# Four fans on a telecom shelf: parallel or series mounting

## Problem

A telecom shelf is cooled by four identical fans that draw air through a dust filter. The pressure rise of one fan at volume flow $V$ is

$$\Delta P = P_0\left[1-\left(\frac{V}{V_0}\right)^2\right],\qquad 0\le V\le V_0,$$

with $P_0$ = 120 Pa and $V_0$ = 0.05 m³/s. The shelf and filter together need the pressure $\Delta P = KV^2$, where $V$ is the total flow through the shelf.

At a test flow $V_t$ = 0.04 m³/s the pressure drops are:

| Part | Drop at the test flow |
|---|---|
| Shelf without filter | 40 Pa |
| Clean filter | 16 Pa |
| Dust-loaded filter | 80 Pa |

Each drop is proportional to the square of the flow. The air receives a total heat $Q$ = 1500 W, fan heat included, in every arrangement. Its volumetric heat capacity is assumed to be $C$ = 1200 J/(m³ K).

Take steady flow and constant air density. Each fan keeps its curve in every arrangement, and the mounting leaves $K$ unchanged.

**(a)** For $n\ge 2$ identical fans, derive the condition under which parallel mounting gives more total flow than series mounting.

**(b)** Decide between the two mountings for the clean and for the loaded filter. Find the flows and the mean rise in air temperature.

**(c)** At what filter drop, measured at the test flow, do the two mountings give equal flow?

**(d)** The fans can also be mounted as two banks in series, each bank holding two fans in parallel. Compare this arrangement with the other two.

## Solution

### (a) The crossover condition

Define the dimensionless system resistance

$$\kappa=\frac{KV_0^2}{P_0}.$$

**Parallel.** All fans share one pressure rise, and each carries $V/n$. The operating point satisfies

$$P_0\left[1-\frac{V_p^2}{n^2V_0^2}\right]=KV_p^2
\quad\Rightarrow\quad
\left(\frac{V_0}{V_p}\right)^2=\kappa+\frac{1}{n^2}.$$

**Series.** Each fan carries the full flow, and the pressure rises add:

$$nP_0\left[1-\frac{V_s^2}{V_0^2}\right]=KV_s^2
\quad\Rightarrow\quad
\left(\frac{V_0}{V_s}\right)^2=\frac{\kappa}{n}+1.$$

For $\kappa>0$ these results give $V_p/n<V_0$ and $V_s<V_0$, so each fan works within the stated range of its curve.

**Comparison.** Subtract the first result from the second:

$$\left(\frac{V_0}{V_s}\right)^2-\left(\frac{V_0}{V_p}\right)^2
=1-\frac{1}{n^2}-\kappa\left(1-\frac1n\right)
=\left(1-\frac1n\right)\left(1+\frac1n-\kappa\right).$$

The first factor is positive for $n\ge2$. Both flows are positive, so $V_p>V_s$ holds exactly when the left side is positive:

$$\boxed{V_p>V_s\iff \frac{KV_0^2}{P_0}<1+\frac1n}$$

At equality the flows are equal; above it, series mounting gives more flow. For four fans the crossover is at $\kappa=5/4$.

### (b) Clean and loaded filter

The shelf and filter carry the same flow, so their drops add. The unit of $K$ is Pa s²/m⁶ = kg/m⁷.

**Clean filter:**

$K$ = (40 Pa + 16 Pa)/(0.04 m³/s)² = 35000 kg/m⁷

$\kappa$ = (35000 kg/m⁷)(0.05 m³/s)²/(120 Pa) = 0.729

This is below 5/4, so **parallel mounting gives more flow**.

**Loaded filter:**

$K$ = (40 Pa + 80 Pa)/(0.04 m³/s)² = 75000 kg/m⁷

$\kappa$ = (75000 kg/m⁷)(0.05 m³/s)²/(120 Pa) = 1.56

This is above 5/4, so **series mounting gives more flow**.

With $n=4$, the flows follow from

$$V_p=\frac{V_0}{\sqrt{\kappa+1/16}},\qquad
V_s=\frac{V_0}{\sqrt{1+\kappa/4}}.$$

The steady energy balance of the air stream is $Q=CV\,\Delta T$, which gives the mean rise from inlet to outlet:

$$\Delta T=\frac{Q}{CV}.$$

For the clean filter in parallel mounting, this is

$\Delta T$ = (1500 W)/[(1200 J/(m³ K))(0.0562 m³/s)] = 22.2 K.

The four cases are:

| Filter | Mounting | Flow (m³/s) | $\Delta T$ (K) |
|---|---|---|---|
| Clean | Parallel | 0.0562 | 22.2 |
| Clean | Series | 0.0460 | 27.2 |
| Loaded | Parallel | 0.0392 | 31.9 |
| Loaded | Series | 0.0424 | 29.5 |

**Pressure check.** With the clean filter and parallel mounting, the system needs $KV_p^2$ = 111 Pa, and the fans supply $P_0[1-V_p^2/(16V_0^2)]$ = 111 Pa. With the loaded filter and series mounting, the system needs $KV_s^2$ = 135 Pa, and the fans supply $4P_0[1-V_s^2/V_0^2]$ = 135 Pa.

### (c) Filter drop at the crossover

Setting $\kappa=5/4$ gives $K_\times=5P_0/(4V_0^2)$. At the test flow, the total drop is $K_\times V_t^2$. Subtracting the shelf drop $\Delta P_{\rm shelf}$ leaves the filter drop

$$\Delta P_{\rm filter}=\frac54P_0\left(\frac{V_t}{V_0}\right)^2-\Delta P_{\rm shelf}.$$

Numerically,

$\Delta P_{\rm filter}$ = (5/4)(120 Pa)[(0.04 m³/s)/(0.05 m³/s)]² − 40 Pa = **56 Pa**.

A smaller reading at this test flow favours parallel mounting over series mounting, and a larger reading favours series mounting.

### (d) Two banks of two fans

Each fan carries $V/2$, and the pressure rises of the two banks add:

$$2P_0\left[1-\frac{V_b^2}{4V_0^2}\right]=KV_b^2
\quad\Rightarrow\quad
\left(\frac{V_0}{V_b}\right)^2=\frac{\kappa}{2}+\frac14.$$

A larger flow means a smaller value of $(V_0/V)^2$. The two comparisons are therefore

$$V_b>V_p\iff \frac{\kappa}{2}+\frac14<\kappa+\frac1{16}\iff\kappa>\frac38,$$

$$V_b>V_s\iff \frac{\kappa}{2}+\frac14<\frac{\kappa}{4}+1\iff\kappa<3.$$

Both filter states lie between these limits, so the two-bank arrangement gives the largest flow of the three in each state:

| Filter | Two-bank flow (m³/s) | $\Delta T$ (K) |
|---|---|---|
| Clean | 0.0638 | 19.6 |
| Loaded | 0.0492 | 25.4 |

The crossover at $\kappa=5/4$ decides between all-parallel and all-series mounting. Since $3/8<5/4<3$, the two-bank arrangement gives more flow than either of them at that crossover.

The plot below shows the total flow against $\kappa$ for the three arrangements of four fans, with $V_0$ = 0.05 m³/s held fixed. All-parallel mounting gives the largest flow below $\kappa=3/8$, the two-bank arrangement between 3/8 and 3, and all-series mounting above 3. The vertical lines mark the two filter states, which lie on either side of the crossing of the all-parallel and all-series curves.

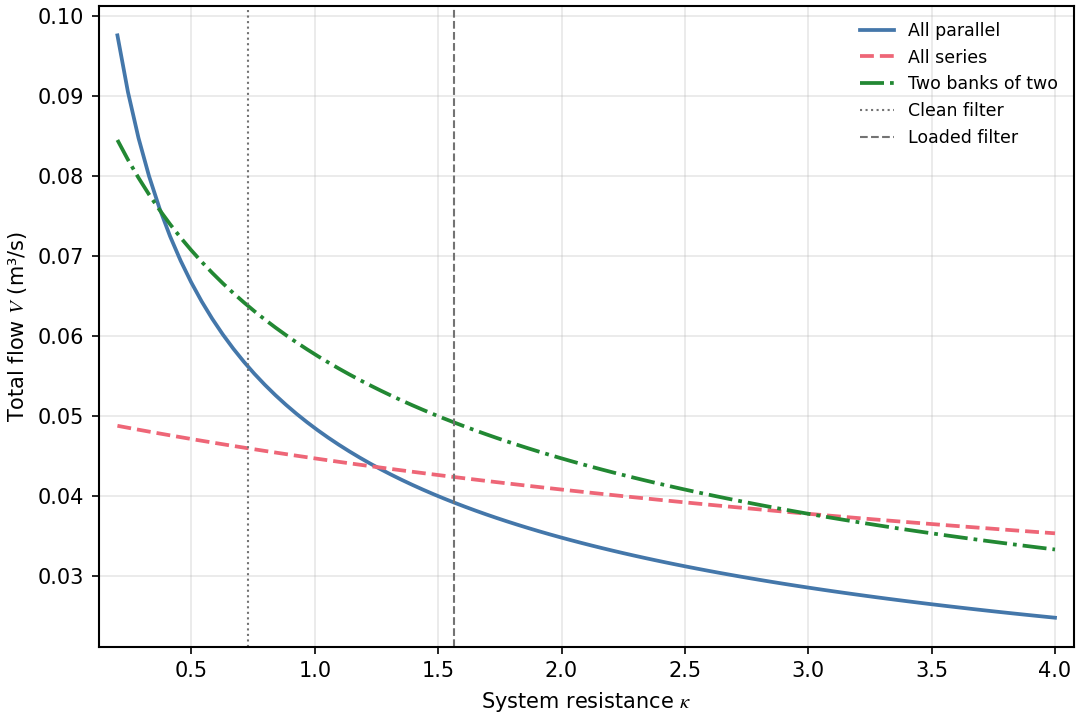

